# Logarithmic law of unipolar diffusion charging

## 1. Premises and statement

A sphere in a gas that carries ions of one sign collects the ions that thermal motion brings to its surface. The collected charge repels later ions, so the charging slows down.

**Conventions.** Units are SI; $e$ is the elementary charge, $k$ the Boltzmann constant and $\varepsilon_0$ the vacuum permittivity. The sphere has diameter $d=2a$ and charge $ze$ with $z\ge 0$. The ions have mass $m$ and charge $+e$. For negative ions both charges change sign and the interaction stays the same. The potential is zero far from the sphere. $J(z)$ is the mean number of ions captured per unit time at charge $z$.

**Premises.**

- **P1, particle and field.** The sphere is at rest and uncharged at $t=0$. Its charge is spherically symmetric and is the sole source of the field: no applied field, no field of the ion cloud. The gas has permittivity $\varepsilon_0$.
- **P2, reservoir.** Far from the sphere the ions form a classical ideal gas of constant density $N$ and temperature $T$. Their velocities are Maxwellian, with mean speed $c=\sqrt{8kT/\pi m}$.
- **P3, free-molecular motion.** An ion travels from the reservoir to the sphere without collisions.
- **P4, no image force.** The approaching ion does not polarise the sphere.
- **P5, full capture.** Every ion that touches the surface leaves its charge there, and no charge escapes.
- **P6, quasi-static field.** The charge is constant during the flight of an ion.
- **P7, continuous charge.** $z$ is a real variable with $\mathrm dz/\mathrm dt=J(z)$.

By P1, P4 and Gauss's law, an ion at distance $r\ge a$ from the centre has potential energy $U(r)$, with surface value $U_s=U(a)$:

$$U(r)=\frac{ze^2}{4\pi\varepsilon_0 r},\qquad \frac{U_s}{kT}=Bz,\qquad B=\frac{e^2}{2\pi\varepsilon_0\,d\,kT}. \tag{1}$$

Thus $B$ is the rise of the barrier per elementary charge, in units of $kT$.

**Result.** Under P1 to P7,

$$z(t)=\frac1B\ln\!\left(1+\frac{\pi d^2cNB\,t}{4}\right). \tag{2}$$

Route A obtains (2) from the orbits of single ions. Route B obtains it from the thermal equilibrium of the ion gas, without a cross-section.

## 2. Route A: orbits and the capture cross-section

### A1. Which ions hit

Take an ion that starts far away with speed $v$, energy $E=\tfrac12mv^2$ and impact parameter $b$. The force is central and, by P6, static. The energy $E$ and the angular momentum $L=mvb$ are therefore conserved:

$$E=\tfrac12m\dot r^2+\frac{L^2}{2mr^2}+U(r).$$

Since $L^2/2m=Eb^2$, the radial kinetic energy is

$$\tfrac12m\dot r^2=E-\frac{Eb^2}{r^2}-U(r). \tag{3}$$

For $z\ge0$ neither subtracted term decreases as the ion moves inward. On the range $r\ge a$ the right side of (3) is therefore smallest at $r=a$. If it is positive there, the ion meets no turning point and hits the sphere. If it is negative there, the ion turns back outside the sphere.

The boundary between the two cases is the grazing orbit, with $\dot r=0$ at $r=a$. Its impact parameter $b_g$ obeys

$$b_g^2=a^2\left(1-\frac{U_s}{E}\right).$$

For $E<U_s$ even a head-on ion turns back. By P5 every ion with $b<b_g$ is captured, so the capture cross-section is

$$\sigma(E)=\begin{cases}\pi a^2\,(1-U_s/E), & E>U_s,\\ 0, & E\le U_s.\end{cases} \tag{4}$$

The charge acts in two ways: it excludes the slow ions, and it deflects the faster ones so that their target is smaller than $\pi a^2$.

### A2. Average over the reservoir

Let $f(v)\,\mathrm dv$ be the fraction of reservoir ions with speed in $\mathrm dv$. Those moving within a solid angle $\mathrm d\Omega$ form a beam of flux $Nvf(v)\,\mathrm dv\,\mathrm d\Omega/4\pi$. The cross-section (4) is the same for all directions, so the angular integral gives one:

$$J=N\int_0^\infty\sigma\,v\,f(v)\,\mathrm dv. \tag{5}$$

By P2,

$$f(v)=4\pi\left(\frac{m}{2\pi kT}\right)^{3/2}v^2\exp\!\left(-\frac{mv^2}{2kT}\right).$$

Put $x=mv^2/2kT$. Then $v^3\,\mathrm dv=2(kT/m)^2\,x\,\mathrm dx$, and

$$v\,f(v)\,\mathrm dv=\sqrt{\frac{8kT}{\pi m}}\;x\,e^{-x}\,\mathrm dx=c\,x\,e^{-x}\,\mathrm dx. \tag{6}$$

The integral of $xe^{-x}$ from zero to infinity is one, which confirms that $c$ is the mean speed.

Write $u=U_s/kT=Bz$ and insert (4) and (6) in (5):

$$J=\pi a^2cN\int_u^\infty\left(1-\frac ux\right)x\,e^{-x}\,\mathrm dx=\pi a^2cN\int_u^\infty(x-u)\,e^{-x}\,\mathrm dx.$$

Shift the variable to $y=x-u$, the kinetic energy at impact in units of $kT$. The integral becomes

$$e^{-u}\int_0^\infty y\,e^{-y}\,\mathrm dy=e^{-u}.$$

Hence

$$J(z)=\nu\,e^{-Bz},\qquad \nu=\frac{\pi d^2cN}{4}. \tag{7}$$

Here $\nu$ is the capture rate of the uncharged sphere.

### A3. Integrate in time

By P7, $\mathrm dz/\mathrm dt=\nu e^{-Bz}$. By P2, $\nu$ and $B$ are constants. Separate the variables and use $z(0)=0$:

$$\int_0^z e^{Bz'}\,\mathrm dz'=\nu t\quad\Longrightarrow\quad\frac{e^{Bz}-1}{B}=\nu t.$$

Solving for $z$ gives $z=B^{-1}\ln(1+B\nu t)$. With $\nu$ from (7), this is (2).

## 3. Route B: equilibrium and the flux on a wall

An absorbing sphere is not in equilibrium with the ions. The plan is to count the impacts on a reflecting sphere, which can be, and then to prove that absorption leaves this count unchanged.

### B1. Density at a reflecting sphere

Hold $z$ fixed and let the surface reflect the ions specularly. Let the ion gas be in equilibrium with the reservoir. An ideal gas of local density $n$ in the potential $U$ has the free energy per volume

$$\mathcal F=nkT\left[\ln(n\Lambda^3)-1\right]+nU,$$

where $\Lambda$ is the thermal wavelength, a constant at fixed $T$. The electrochemical potential is

$$\mu=\frac{\partial\mathcal F}{\partial n}=kT\ln(n\Lambda^3)+U.$$

In equilibrium $\mu$ is uniform and equals its reservoir value $kT\ln(N\Lambda^3)$. Therefore $n=N\exp(-U/kT)$. By (1), the density at the surface is

$$n_s=N\,e^{-Bz}. \tag{8}$$

The Gibbs weight $\exp[-(\tfrac12mv^2+U)/kT]$ factorises into a velocity part and a position part. The velocities are thus Maxwellian at temperature $T$ at every point, the surface included.

This weight depends on position and velocity through the energy, which both free flight and specular reflection conserve. By Liouville's theorem the equilibrium state is then stationary without collisions near the sphere, in agreement with P3.

### B2. Impacts on the wall

Let $w$ be the velocity component towards the wall at a surface element $\mathrm dA$. Its distribution is

$$g(w)=\sqrt{\frac{m}{2\pi kT}}\,\exp\!\left(-\frac{mw^2}{2kT}\right).$$

In a time $\mathrm dt$, an ion with $w>0$ strikes the element if it lies in a slanted cylinder of volume $w\,\mathrm dt\,\mathrm dA$. The number of impacts per unit area and time is

$$\Gamma=n_s\int_0^\infty w\,g(w)\,\mathrm dw=n_s\sqrt{\frac{kT}{2\pi m}}=\frac{n_sc}{4}. \tag{9}$$

The surface is an equipotential, so $\Gamma$ has the same value over the whole area $A=\pi d^2$.

### B3. An ion that leaves does not return

Choose a point of the surface and draw the tangent plane there. Let $h$ be the height above this plane, counted outward. The particle is convex, so each of its charge elements $\mathrm dQ'$, at position $\mathbf r'$, has height $h'\le0$. For an ion at position $\mathbf r$ with $h>0$, Coulomb's law gives

$$m\ddot h=\frac{e}{4\pi\varepsilon_0}\int\frac{h-h'}{|\mathbf r-\mathbf r'|^3}\,\mathrm dQ'\ \ge\ 0, \tag{10}$$

because every $\mathrm dQ'$ is non-negative.

An ion that leaves the chosen point has $\dot h>0$ at the start. By (10), $\dot h$ does not decrease afterwards. The ion stays above the plane and recedes to infinity without touching the particle again.

Now reverse time. An arriving ion, traced backward, is a departing ion in the same static field. It has therefore come from the reservoir with no earlier contact. The arriving ions are determined by the reservoir and the field, whatever the wall does to them afterwards.

Replace the reflecting wall by the absorbing wall of P5. The outgoing half of the velocity distribution at the surface disappears, and the density there drops to $n_s/2$. The incoming half is unchanged, and (9) counts that half. Hence

$$J=\frac{Ac}{4}\,n_s, \tag{11}$$

where $n_s$ still denotes the equilibrium value (8).

### B4. A second-order rate law

By P6, (8) and (11) hold at each instant. Take $n_s$ as the unknown. Differentiate (8), then use P7 and (11):

$$\frac{\mathrm dn_s}{\mathrm dt}=-Bn_s\frac{\mathrm dz}{\mathrm dt}=-\frac{BAc}{4}\,n_s^2.$$

The reciprocal density therefore grows at the constant rate $BAc/4$. The uncharged sphere has $n_s=N$, so

$$\frac1{n_s}=\frac1N+\frac{BAc}{4}\,t.$$

Invert (8) to recover the charge:

$$z=\frac1B\ln\frac{N}{n_s}=\frac1B\ln\!\left(1+\frac{AcNB\,t}{4}\right). \tag{12}$$

With $A=\pi d^2$, this is (2).

## 4. Reading the law

Define the charging time

$$\tau=\frac1{B\nu}=\frac{8\varepsilon_0kT}{e^2cNd}.$$

The charge, the surface potential $\phi_s=U_s/e$ and the capture rate are then

$$z=\frac1B\ln\!\left(1+\frac t\tau\right),\qquad \phi_s=\frac{kT}{e}\ln\!\left(1+\frac t\tau\right),\qquad J=\frac{\nu}{1+t/\tau}. \tag{13}$$

- For $t\ll\tau$, expansion gives $z=\nu t\,(1-t/2\tau+\dots)$. The initial rate is proportional to $d^2$.
- For $t\gg\tau$, each tenfold increase of $t$ adds a charge that tends to $(\ln10)/B$. This increment is proportional to $d$ and independent of $N$ and $m$. The charge has no upper limit.
- The charge depends on $N$ and $t$ through the product $Nt$.
- By P4 and P5, no material property of the sphere appears.

### Model particle in a load lock

Take a contaminant sphere of diameter 500 nm in the ionised air of a wafer load lock, at pressure $p$ = 500 Pa and temperature 300 K. The model ions have an assumed mass of 50 amu, an assumed density of 10¹³ m⁻³ and an assumed cross-section $\sigma_g$ = 5 × 10⁻¹⁹ m² for collisions with the gas. All values below belong to this model.

The constants are $B$ = 0.223, $c$ = 356 m/s, $\nu$ = 700 s⁻¹ and $\tau$ = 6.41 ms. Equation (13) gives:

| $t$ (s) | $t/\tau$ | $z$ | $\phi_s$ (mV) | $J$ (s⁻¹) |
|---|---|---|---|---|
| 0.001 | 0.156 | 0.650 | 3.75 | 605 |
| 0.01 | 1.56 | 4.22 | 24.3 | 273 |
| 0.1 | 15.6 | 12.6 | 72.6 | 42.2 |
| 1 | 156 | 22.7 | 131 | 4.46 |

The limiting increment per decade of time is 10.3 elementary charges.

Three of the premises are read as orderings of scales. The field has the range $r_C=Bz\,a$, the distance at which $U=kT$. In the last row $r_C$ = 1.26 µm, which exceeds $a$.

- **P3** asks for $a,r_C\ll\lambda$, with the ion mean free path taken as $\lambda=kT/p\sigma_g$. Here $\lambda$ = 16.6 µm, which is 66.3 times $a$ and 13.1 times $r_C$. The pressure, absent from (2), enters through this condition.
- **P1** includes the neglect of screening, which asks for $a,r_C\ll\lambda_D$, where $\lambda_D=\sqrt{\varepsilon_0kT/Ne^2}$ is the screening length of the ions. Here $\lambda_D$ = 378 µm, more than ten times $\lambda$. The absence of the cloud's own space-charge field is a separate assumption within P1.
- **P6** asks for a flight time $\lambda/c\ll\tau$, since by (13) the barrier $Bz$ grows at the rate $1/(t+\tau)\le1/\tau$. Here $\lambda/c$ = 46.5 ns, a fraction 7.2 × 10⁻⁶ of $\tau$.

## 5. What each route assumes

| | Route A | Route B |
|---|---|---|
| Principle | conservation of energy and angular momentum | uniform electrochemical potential |
| Geometry | central field | convex equipotential surface |
| Reservoir | a speed distribution, inserted in (5) | thermal equilibrium from the start |
| Use of P3 | $E$ and $L$ are constant along the orbit | no collision sends a departing ion back |
| Use of repulsion | (3) is smallest at the surface | (10) forbids a return |
| Origin of $e^{-Bz}$ | integral of (4) over the Maxwell distribution | Boltzmann density (8) |

### Route A needs symmetry but not equilibrium

Equations (4) and (5) hold for any distribution of speeds. Give all ions the same speed $v_0$ and energy $E_0$. Then

$$\frac{\mathrm dz}{\mathrm dt}=\pi a^2v_0N\left(1-\frac z{z_m}\right),\qquad z_m=\frac{2\pi\varepsilon_0\,d\,E_0}{e^2},$$

with the solution

$$z=z_m\left[1-\exp\!\left(-\frac{\pi a^2v_0Nt}{z_m}\right)\right].$$

This charge saturates at $z_m$, where the barrier equals $E_0$. The logarithm thus depends on the distribution of ion energies.

When does this distribution begin to matter? The figure shows the charge of the model particle ($d$ = 500 nm, $T$ = 300 K, $N$ = 10¹³ m⁻³) for Maxwellian ions and for ions of the single speed $v_0=c$, which give the same initial rate $\nu$. The curves part near $\tau$ = 6.41 ms: the single-speed charge levels off at $z_m=4/\pi B$ = 5.71, while the fast ions of the Maxwell distribution still cross the barrier and (2) approaches a straight line that rises by 10.3 elementary charges per decade of time.

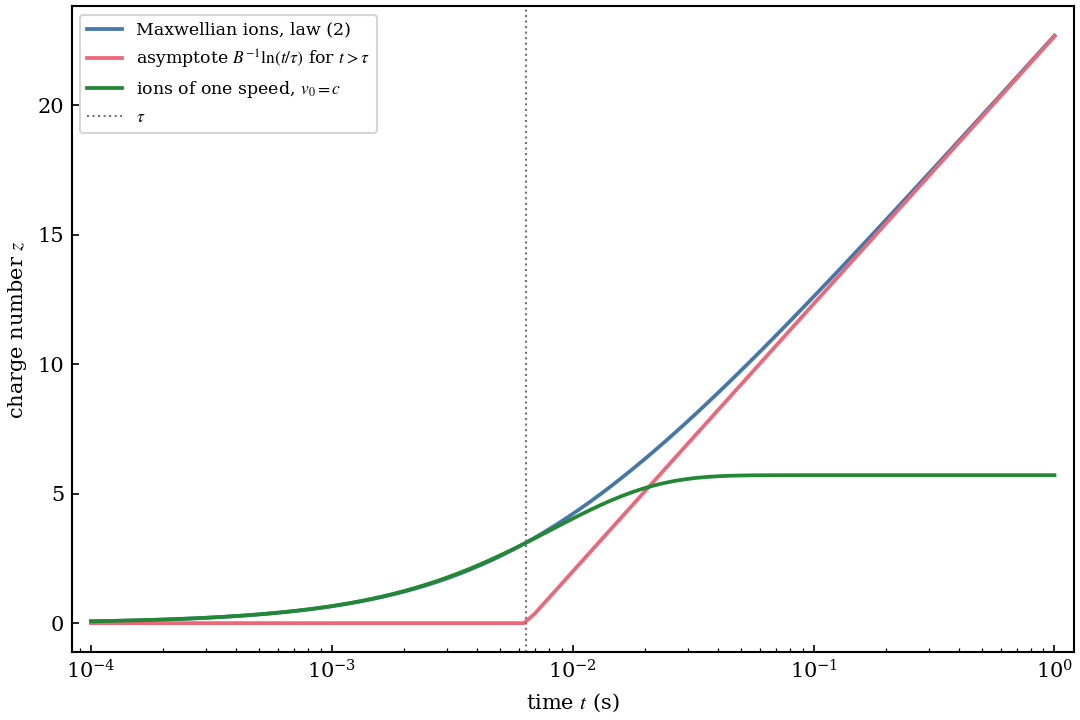

In fact the logarithm determines that distribution. Let $F(E)$ be a continuous, normalised energy distribution and $v(E)=\sqrt{2E/m}$. Equation (5) reads

$$J=\pi a^2N\int_{U_s}^\infty\left(1-\frac{U_s}{E}\right)v(E)\,F(E)\,\mathrm dE.$$

Differentiate twice with respect to $U_s$. The first differentiation gives no boundary term, because the integrand vanishes at $E=U_s$. The second gives

$$\frac{\mathrm d^2J}{\mathrm dU_s^2}=\pi a^2N\,\frac{v(U_s)\,F(U_s)}{U_s}.$$

If (2) holds for all $t\ge0$, then $J=\nu\exp(-U_s/kT)$ for all $U_s\ge0$. Solving for $F$,

$$F(E)=\frac{2}{\sqrt\pi}\,\frac{\sqrt E}{(kT)^{3/2}}\,\exp\!\left(-\frac{E}{kT}\right),$$

which is the Maxwell distribution. Given the other premises, the law (2) and a Maxwellian distribution of ion energies imply each other.

### Route B needs equilibrium but not symmetry

Steps B1 and B2 need a thermal reservoir and an equipotential surface. Step B3 needs a convex body whose charge elements all have one sign. No step uses angular momentum.

Replace the sphere by a smooth convex conductor of area $A$ and capacitance $C$, and keep the other premises. By the maximum principle, the potential outside lies between zero and its surface value. The normal field therefore points nowhere inward, the surface charge is nowhere negative, and (10) holds.

The barrier is $U_s=ze^2/C$, so $B$ is replaced by $e^2/CkT$. Equation (12) becomes

$$z=\frac{CkT}{e^2}\ln\!\left(1+\frac{AcNe^2\,t}{4CkT}\right).$$

The shape enters through $A$ and $C$. The sphere, with $A=\pi d^2$ and $C=2\pi\varepsilon_0d$, returns (2).

### Both routes need the same barrier and a continuous charge

Both routes use (1), free flight, full capture and a quasi-static field. Their agreement checks the calculation of $J$ and leaves these premises untested.

The effect of P7 can be bounded. Let the charge number be an integer $q$ that starts at zero and rises by one at random, at the rate $\nu e^{-Bq}$ given by (7). Keep the field spherically symmetric. For a function $G(q)$, the average over many particles obeys

$$\frac{\mathrm d\langle G\rangle}{\mathrm dt}=\nu\left\langle e^{-Bq}\,[G(q+1)-G(q)]\right\rangle.$$

**Lower bound.** Take $G=q$. Jensen's inequality for the convex exponential gives

$$\frac{\mathrm d\langle q\rangle}{\mathrm dt}=\nu\langle e^{-Bq}\rangle\ge\nu\,e^{-B\langle q\rangle}.$$

So $e^{B\langle q\rangle}$ starts at one and grows at least at the rate $B\nu$. Hence $\langle q\rangle\ge z(t)$, with $z(t)$ from (2).

**Upper bound.** Take $G=e^{Bq}$. The right side of the rate equation is then the constant $\nu(e^B-1)$. Jensen's inequality and $(e^B-1)/B\ge1$ give

$$e^{B\langle q\rangle}\le\langle e^{Bq}\rangle=1+\nu(e^B-1)\,t\le\frac{e^B-1}{B}\,(1+B\nu t).$$

Taking logarithms and combining the two bounds,

$$0\le\langle q\rangle-z(t)\le\frac1B\ln\frac{e^B-1}{B}.$$

The upper bound is independent of time and tends to $1/2$ as $B\to0$. For the model particle, the mean integer charge exceeds the logarithmic law by at most 0.509 elementary charges.